\section*{CI derivative of the internally contracted CASPT2 energy}

The internally contracted CASPT2 energy depends on the CI vector of its reference through the coupling to that reference, the contracted basis with its metric, the zeroth-order energy and the Fock operator. The derivative that collects these four dependences fixes how the relaxation of the CI vector enters the nuclear gradient, and through it an equilibrium bond length.

\subsection*{Premises and result}

Orbitals and coefficients are real. The orbitals are orthonormal and are divided into inactive, active and external ones. The reference $|0\rangle=\sum_I c_I|I\rangle$ is a normalised single-state CASSCF solution with energy $E_{\rm CAS}$, nuclear repulsion included. With spin-summed generators $E_{pq}$, integrals $h_{pq}$ and $(pq|rs)$ in charge-cloud notation, and the density $D_{pq}=\langle0|E_{pq}|0\rangle$, the Fock operator is
\begin{equation}
F=\sum_{pq}f_{pq}E_{pq},\quad f_{pq}=h_{pq}+\gamma_{pq}[D],\quad
\gamma_{pq}[D]=\sum_{rs}D_{rs}\left[(pq|rs)-\tfrac12(pr|qs)\right],
\label{fock}
\end{equation}
and the zeroth-order energy is $E_0=\langle0|F|0\rangle$.

The first-order space $\mathcal S$ is spanned by the functions $E_{pq}E_{rs}|0\rangle$ with $p,r$ active or external, $q,s$ inactive or active, and not all four active. Its dimension is taken to be constant near the geometry considered, and a fixed list $E_\Omega$ of these products gives a basis $E_\Omega|0\rangle$. All blocks of $F$ are kept, no orbital is frozen, no level shift is applied, and $F-E_0$ projected on $\mathcal S$ is invertible. With $T=\sum_\Omega t_\Omega E_\Omega$, the second-order energy is the stationary value, in the amplitudes $t_\Omega$, of the Hylleraas functional
\begin{equation}
E_2=2\langle0|T^\dagger H|0\rangle+\langle0|T^\dagger(F-E_0)T|0\rangle .
\label{hyl}
\end{equation}
The total energy is $E=E_{\rm CAS}+E_2$. The reference is varied by rotations $\kappa$ between the three orbital classes and by $c\to(c+\eta)/|c+\eta|$ with $\eta$ orthogonal to $c$. The Hessian $G$ of $E_{\rm CAS}$ in $(\kappa,\eta)$ is taken to be invertible.

\textbf{CI derivative.} Define the norm $\mathcal N=\langle0|T^\dagger T|0\rangle$ and the difference density $d_{pq}=\langle0|T^\dagger E_{pq}T|0\rangle-\mathcal N D_{pq}$. Then $y=\partial E_2/\partial\eta$ has the components
\begin{equation}
y_I=2\langle I|\Lambda|0\rangle-2c_I\langle0|\Lambda|0\rangle ,
\label{y}
\end{equation}
\begin{equation}
\Lambda=HT+T^\dagger\left[H+(F-E_0)T\right]-\mathcal N F+\sum_{pq}\gamma_{pq}[d]\,E_{pq}.
\label{lam}
\end{equation}
The four terms of $\Lambda$ come, in this order, from the coupling to the reference, from the basis and its metric, from $E_0$ at fixed $F$, and from the density inside $F$. They require transition densities $\langle I|\cdots|0\rangle$ of up to three active generators, and the Fock-contracted four-body densities
\begin{equation}
\langle I|E_{u_1u_2}E_{u_3u_4}E_{u_5u_6}F_{\rm act}|0\rangle ,
\label{four}
\end{equation}
where the $u_i$ are active and $F_{\rm act}$ is the active--active block of $F$.

\textbf{Gradient.} Let $Y=\partial E_2/\partial\kappa$ at fixed $t$ and $c$, and let $(\bar z,\bar c)$, with $\bar c$ orthogonal to $c$, solve the Z-vector equation
\begin{equation}
G\begin{pmatrix}\bar z\\ \bar c\end{pmatrix}=-\begin{pmatrix}Y\\ y\end{pmatrix}.
\label{z}
\end{equation}
For any nuclear coordinate $\xi$,
\begin{equation}
\frac{dE}{d\xi}=\partial_\xi(E_{\rm CAS}+E_2)+\bar z\cdot\partial_\xi\frac{\partial E_{\rm CAS}}{\partial\kappa}+2\sum_I\bar c_I\langle I|\partial_\xi H|0\rangle .
\label{grad}
\end{equation}
Here $\partial_\xi$ acts, at fixed $t$, $\kappa$ and $c$, on the nuclear repulsion and on the integrals over an orthonormal orbital set that follows the nuclei smoothly. Equation~\eqref{z} is solved once, whatever the number of nuclei displaced. Each coordinate then needs a contraction of its derivative integrals with one common set of densities.

\subsection*{A question of response}

The triple bond of N$_2$ in CAS(6,6) is represented by a model with three bonds $j=\sigma,\pi_x,\pi_y$. All its parameters are assumed, and all numbers below are the model's. Each bond has two active orbitals, bonding $b$ and antibonding $a$, and one external orbital $e$. There are six electrons and no inactive orbitals. The one-electron matrix is diagonal, with energies $-\beta_j$, $+\beta_j$ and $\varepsilon$ for $b$, $a$ and $e$. The bond length $R$ enters through $\beta_j$ and a core repulsion $U$:
\begin{equation}
\beta_j=\beta_j^0\,e^{-(R-R_0)/\ell},\qquad U=U_0\,e^{-(R-R_0)/\rho}.
\end{equation}
The Coulomb integrals are $(pp|qq)=J$ for all nine orbitals, $p=q$ included. Within a bond the exchange integrals are $(ba|ba)=K$ and $(be|be)=(ae|ae)=w$. Integrals not equal to these by permutation symmetry vanish. The assumed values are $R_0=1.1$~\AA, $\ell=0.6$~\AA, $\rho=0.25$~\AA, $U_0=13$~eV, $\beta_\sigma^0=8$~eV, $\beta_\pi^0=4$~eV, $J=8$~eV, $K=3$~eV, $w=2$~eV and $\varepsilon=10$~eV.

\textbf{Question.} In which direction, and how far, does the zero $R_e$ of the gradient move under each of these changes?
\begin{itemize}
\item[(a)] The second-order energy is dropped.
\item[(b)] The second-order energy is kept, but $\bar c$ is set to zero.
\item[(c)] The external coupling $w$ is raised by $\delta=0.1$~eV.
\item[(d)] The external level $\varepsilon$ is raised by $\delta$.
\item[(e)] The Coulomb integral $J$ is raised by $\delta$.
\item[(f)] The active exchange integral $K$ is raised by $\delta$.
\end{itemize}

\textbf{Answer.} The bond lengthens in (a), (b) and (f) and shortens in (c), (d) and (e). In (b) it passes the CASSCF length, so that a gradient without the CI response gives the second-order correction the wrong sign. The sizes are collected in the last table.

\subsection*{Proof of the result}

Because \eqref{hyl} is stationary in $t$, the amplitudes may be held fixed in a first derivative. Change the reference by a small vector $|\eta\rangle$ of the active CI space, orthogonal to $|0\rangle$. To first order the norm is unchanged, and
\begin{equation}
\delta D_{pq}=\langle\eta|E_{pq}|0\rangle+\langle0|E_{pq}|\eta\rangle,\qquad
\delta E_0=2\langle\eta|F|0\rangle+\sum_{pq}\gamma_{pq}[\delta D]\,D_{pq},
\end{equation}
while $\delta F=\sum_{pq}\gamma_{pq}[\delta D]E_{pq}$. Varying every occurrence of the reference in \eqref{hyl} gives
\begin{equation}
\begin{split}
\delta E_2={}&2\langle\eta|HT|0\rangle+2\langle\eta|T^\dagger[H+(F-E_0)T]|0\rangle\\
&+\langle0|T^\dagger\,\delta F\,T|0\rangle-\mathcal N\,\delta E_0 .
\end{split}
\end{equation}
The second line equals $-2\mathcal N\langle\eta|F|0\rangle+\sum_{pq}\gamma_{pq}[\delta D]d_{pq}$. The bracket in \eqref{fock} is symmetric under exchange of the pairs $pq$ and $rs$, so the sum can be rewritten as
\begin{equation}
\sum_{pq}\delta D_{pq}\,\gamma_{pq}[d]=2\sum_{pq}\gamma_{pq}[d]\,\langle\eta|E_{pq}|0\rangle .
\end{equation}
Hence $\delta E_2=2\langle\eta|\Lambda|0\rangle$, and removing the component along $c$ gives \eqref{y}.

The amplitude equation states that $[H+(F-E_0)T]|0\rangle$ has no projection on $\mathcal S$. The second term of $\Lambda$ therefore acts through the part of $T|\eta\rangle$ that lies outside $\mathcal S$: it measures how the contracted space turns when the reference changes.

To find the rank of the densities, contract the inactive and external operators in each matrix element, which leaves a string of active creation and annihilation operators of even length. Each $E_\Omega$ has at most three active indices, so the metric term $E_\Omega^\dagger E_{\Omega'}$ leaves at most six operators, a three-body density. The same holds for $T^\dagger H$ and $HT$, since a term of $H$ that leads out of the active CI space has at most three active indices. In $E_\Omega^\dagger FE_{\Omega'}$ the block $F_{\rm act}$ adds two operators and the other blocks at most one. Commuting $F_{\rm act}$ to the right produces strings of at most six operators and the form \eqref{four}. The last two terms of $\Lambda$ are one-body operators.

For the gradient, write $\lambda=(\kappa,\eta)$. The CASSCF condition $\partial E_{\rm CAS}/\partial\lambda=0$ holds at every geometry, and its derivative is
\begin{equation}
G\,\frac{d\lambda}{d\xi}=-\partial_\xi\frac{\partial E_{\rm CAS}}{\partial\lambda}.
\end{equation}
The change of the reference contributes $(Y,y)\cdot d\lambda/d\xi$ to $dE/d\xi$. Since $G$ is symmetric, \eqref{z} turns this into $(\bar z,\bar c)\cdot\partial_\xi(\partial E_{\rm CAS}/\partial\lambda)$. The CI part of $\partial E_{\rm CAS}/\partial\lambda$ is $2\langle I|H|0\rangle$ projected orthogonally to $c$, which gives \eqref{grad}. Neither $G$ nor $(Y,y)$ refers to the choice of $\xi$. Every term of \eqref{grad} is linear in the derivative integrals, and their coefficients are the common densities.

\subsection*{The result applied to the model}

The model Hamiltonian conserves the number of electrons in each bond and is unchanged when the sign of any one orbital is reversed. A reference with one electron pair in each bond shares this symmetry, whereas each orbital rotation is odd under such a reversal. The orbital gradient, $Y$, and the block of $G$ between rotations and pair states therefore vanish, and $\bar z=0$. In the pair states $|bb\rangle$, $|aa\rangle$, $|ee\rangle$ of each bond,
\begin{equation}
H=U+15J+\sum_jH_j,\qquad
H_j=\begin{pmatrix}-2\beta_j&K&w\\K&2\beta_j&w\\w&w&2\varepsilon\end{pmatrix}.
\end{equation}
The bond index is dropped below where one bond is meant. The reference is the product of the lower eigenvectors $\cos\theta\,|bb\rangle-\sin\theta\,|aa\rangle$ of the active blocks. With $W=\sqrt{4\beta^2+K^2}$,
\begin{equation}
C=\cos2\theta=\frac{2\beta}{W},\qquad S=\sin2\theta=\frac KW,\qquad
E_{\rm CAS}=U+15J-\sum_jW_j .
\label{cas}
\end{equation}
The occupations of $b$ and $a$ are $1+C$ and $1-C$. The Fock matrix is diagonal, with
\begin{equation}
f_{b},f_{a}=\mp\beta+6J-\tfrac12\left[J+K\pm(J-K)C\right],\qquad f_e=\varepsilon+6J-w ,
\end{equation}
where the upper signs belong to $b$.

The part of $\mathcal S$ with the symmetry of the reference has one function for each bond, with that bond in $|ee\rangle$ and the other two unchanged. It is generated by $\tfrac12E_{eb}E_{eb}$ and has the metric $\cos^2\theta$. Functions of other symmetry have zero amplitude. After normalisation the function couples to the reference with $V=w(\cos\theta-\sin\theta)$, and its diagonal element of $F-E_0$ is
\begin{equation}
\begin{split}
\Delta&=2f_e-(1+C)f_b-(1-C)f_a\\
&=2\varepsilon-2w+2\beta C+J(1+C^2)+KS^2 .
\end{split}
\label{den}
\end{equation}
Its coefficient in $T|0\rangle$ is $\tau=-V/\Delta$, so that $\mathcal N=\sum_j\tau_j^2$ and
\begin{equation}
E_2=-\sum_j\frac{w^2(1-S_j)}{\Delta_j}.
\label{e2}
\end{equation}

Let $y_j$ be the component of $y$ along the unit vector $|0_j'\rangle=\partial|0\rangle/\partial\theta_j$, and put $\varphi=\langle0_j'|F|0\rangle=S[2\beta+(J-K)C]$. The four terms of $\Lambda$ contribute
\begin{equation}
\begin{aligned}
y^{(1)}&=2\tau\,\frac{\partial V}{\partial\theta}=\frac{2w^2C}{\Delta},&\quad
y^{(2)}&=2(\mathcal N-\tau^2)\varphi,\\
y^{(3)}&=-2\mathcal N\varphi,&
y^{(4)}&=-2\tau^2(J-K)CS .
\end{aligned}
\end{equation}
In $y^{(2)}$ the excitation of bond $j$ itself maps $|0_j'\rangle$ into $\mathcal S$ and drops out, while the excitations of the other two bonds lead outside $\mathcal S$. For $y^{(4)}$, the densities $d_{bb}=-\tau^2(1+C)$, $d_{aa}=-\tau^2(1-C)$ and $d_{ee}=2\tau^2$ give $\gamma_{aa}[d]-\gamma_{bb}[d]=-\tau^2(J-K)C$. The amplitudes of the other bonds cancel between $y^{(2)}$ and $y^{(3)}$, leaving
\begin{equation}
y_j=\frac{2w^2C}{\Delta}-4\tau^2S\left[\beta+(J-K)C\right],
\end{equation}
which is also the derivative of \eqref{e2} with respect to $\theta_j$.

The CI block of $G$ is $2(H-E_{\rm CAS})$. It is diagonal in the products of the eigenvectors of the active blocks, with the value $4W_j$ for $|0_j'\rangle$, so $\bar c_j=-y_j/4W_j$. The operator $\partial_RH$ is a sum of one-bond terms, and products with two or three bonds in the upper eigenvector do not contribute to \eqref{grad}. With $\langle0_j'|\partial_RH|0\rangle=-2\beta S/\ell$, the gradient $g=dE/dR$ is the sum of a CASSCF part, a direct second-order part and the CI response:
\begin{equation}
g_{\rm CAS}=-\frac U\rho+\sum_j\frac{2\beta C}{\ell},\quad
g_{\rm dir}=-\sum_j\frac{2\tau^2\beta C}{\ell},\quad
g_{\rm CI}=\sum_j\frac{y_jCS}{2\ell}.
\end{equation}
Sorted by powers of $\Delta$, the second-order part is $g_2=g_{\rm dir}+g_{\rm CI}=\sum_j(A_j-B_j)$, with
\begin{equation}
A=\frac{w^2C^2S}{\ell\Delta},\qquad
B=\frac{2w^2(1-S)C}{\ell\Delta^2}\left\{\beta+S^2\left[\beta+(J-K)C\right]\right\}.
\label{ab}
\end{equation}
Both are positive for $J>K$. The term $A$ comes from the change of the coupling with $R$ and pulls the atoms together. The term $B$ comes from the change of the denominator and pushes them apart.

The gradient vanishes at $R_e=1.10688$~\AA, where the curvature is $k=dg/dR=112$~eV/\AA$^2$. The bonds there have the following values, with $\Delta$ in eV, $A$ and $B$ in meV/\AA, and the CI derivatives in meV.
\begin{center}
\begin{tabular}{lrrrrr}
bond & $C$ & $S$ & $\Delta$ & $A$ & $B$\\ \hline
$\sigma$ & 0.982 & 0.186 & 47.4 & 25.3 & 39.7\\
each $\pi$ & 0.935 & 0.355 & 38.8 & 53.3 & 27.0\\[1ex]
bond & $y^{(1)}$ & $y^{(2)}$ & $y^{(3)}$ & $y^{(4)}$ & $y_j$\\ \hline
$\sigma$ & $165.9$ & $26.5$ & $-37.7$ & $-2.7$ & $152.1$\\
each $\pi$ & $193.0$ & $28.3$ & $-43.6$ & $-5.7$ & $171.9$
\end{tabular}
\end{center}

\subsection*{The changes by reasoning}

A change that adds $\delta g$ to the gradient moves its zero, to first order, by
\begin{equation}
\delta R=-\delta g/k .
\label{shift}
\end{equation}
Since $k>0$, added slope shortens the bond.

\textbf{(a) No second-order energy.} Stretching lowers $\beta$ and raises $\theta$ at the rate $CS/2\ell$. A larger $\theta$ weakens the coupling $V$, and the positive $y_j$ show that this outweighs the accompanying fall of $\Delta$. The relaxation of the reference thus makes $E_2$ rise with $R$, and $g_{\rm CI}=118$~meV/\AA. At fixed $\theta$, stretching lowers $\Delta$ and makes $E_2$ fall, with $g_{\rm dir}=-79.9$~meV/\AA. The CI response is the larger, so $E_2$ contracts the bond. Dropping it gives $\delta g=-g_2$, and the bond lengthens.

\textbf{(b) No CI response.} Now $\delta g=-g_{\rm CI}$, and the outward shift is $g_{\rm CI}/g_2=3.09$ times that in (a). The remaining second-order slope $g_{\rm dir}$ is negative, which places the zero beyond the CASSCF length.

The bond length $R$ is varied in the figure, which shows the second-order slope $g_2$ and its two parts with all model parameters at their assumed values. Over the range shown $g_{\rm dir}$ is negative and $g_{\rm CI}$ is positive, and the two cancel at $R=0.97$~\AA. At larger distances, including $R_e=1.11$~\AA, the CI response outweighs the direct part, so omitting it reverses the sign of the second-order slope.

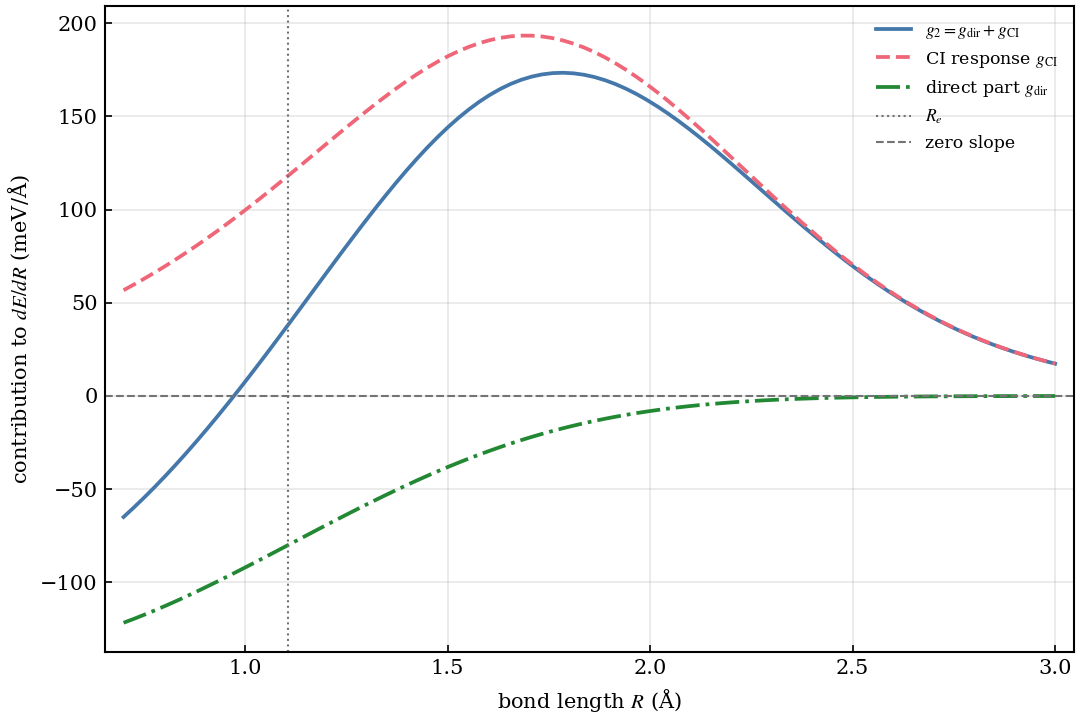

\textbf{(c) Stronger coupling.} The parameters $w$, $\varepsilon$ and $J$ leave $\theta$ and $g_{\rm CAS}$ unchanged at fixed $R$, so they act through \eqref{ab}. At fixed $\Delta$ both $A$ and $B$ scale as $w^2$, and the contraction grows by the fraction $2\delta/w$. In addition $\Delta$ falls by $2\delta$. Since $A\propto1/\Delta$ and $B\propto1/\Delta^2$,
\begin{equation}
\delta g=\left[\frac{2g_2}{w}-2\sum_j\frac{2B_j-A_j}{\Delta_j}\right]\delta .
\end{equation}
The second term is $0.061$ of the first, and the bond shortens.

\textbf{(d) Higher external level.} Every denominator rises by $2\delta$, and $E_2$ becomes less negative by $2\mathcal N\delta$. The outward term $B$ loses twice the fraction that the inward term $A$ loses:
\begin{equation}
\delta g=2\delta\sum_j\frac{2B_j-A_j}{\Delta_j}.
\end{equation}
For the $\pi$ bonds $2B$ and $A$ nearly cancel. The $\sigma$ bond has $B>A$ and decides the sign. The bond therefore shortens, although the correlation energy decreases in magnitude.

\textbf{(e) Larger Coulomb integral.} Raising $J$ adds the constant $15\delta$ to $H$ and changes the slope of none of its eigenvalues. It does change $F-E_0$, through the integrals $(pp|pp)$ in the exchange part of \eqref{fock}, so the shift belongs to the choice of zeroth-order operator. By \eqref{den} the denominator rises by $(1+C^2)\delta$, which acts as in (d). At fixed $\Delta$ the negative part of $y_j$ also grows, through the factor $J-K$, which acts in the opposite direction:
\begin{equation}
\delta g=\delta\sum_j\left[(1+C^2)\frac{2B-A}{\Delta}-\frac{2\tau^2C^2S^2}{\ell}\right].
\end{equation}
The two parts are $0.230$ and $-0.142$~meV/\AA. The bond shortens, by less than in (d).

\textbf{(f) Larger active exchange.} This change alters the reference itself. It raises $\theta$, lowers $C$ and weakens the attraction $2\beta C/\ell$. From $\partial C/\partial K=-CS/W$, the CASSCF part gives
\begin{equation}
\delta g=-\frac\delta\ell\sum_jC_j^2S_j .
\end{equation}
The derivative of \eqref{ab} with respect to $K$ adds a term of opposite sign and $0.028$ times this size, which is left out of the estimate. The bond lengthens, and the shift is the largest of the four parameter changes.

\subsection*{The changes by calculation}

The table sets the predictions of \eqref{shift} beside the shifts found by locating the zero of the changed gradient anew. For (a) that gradient is the derivative of \eqref{cas}, for (b) it is $g_{\rm CAS}+g_{\rm dir}$, and for (c) to (f) it is the derivative of the sum of \eqref{cas} and \eqref{e2} with the changed parameter.
\begin{center}
\begin{tabular}{lrrr}
change & $\delta g$ (meV/\AA) & predicted $\delta R$ (fm) & recalculated $\delta R$ (fm)\\ \hline
(a) no $E_2$ & $-38.3$ & $34.3$ & $34.4$\\
(b) $\bar c=0$ & $-118$ & $106$ & $106$\\
(c) $w+\delta$ & $3.60$ & $-3.22$ & $-3.28$\\
(d) $\varepsilon+\delta$ & $0.235$ & $-0.210$ & $-0.207$\\
(e) $J+\delta$ & $0.0883$ & $-0.0791$ & $-0.0777$\\
(f) $K+\delta$ & $-133$ & $119$ & $118$
\end{tabular}
\end{center}
Each prediction has the right sign, and the largest relative deviation from the recalculated shift is 1.8\%. Measured from the CASSCF length of $1.10723$~\AA, the second-order correction to the model's bond length is $-34.4$~fm with the CI response and $+71.9$~fm without it.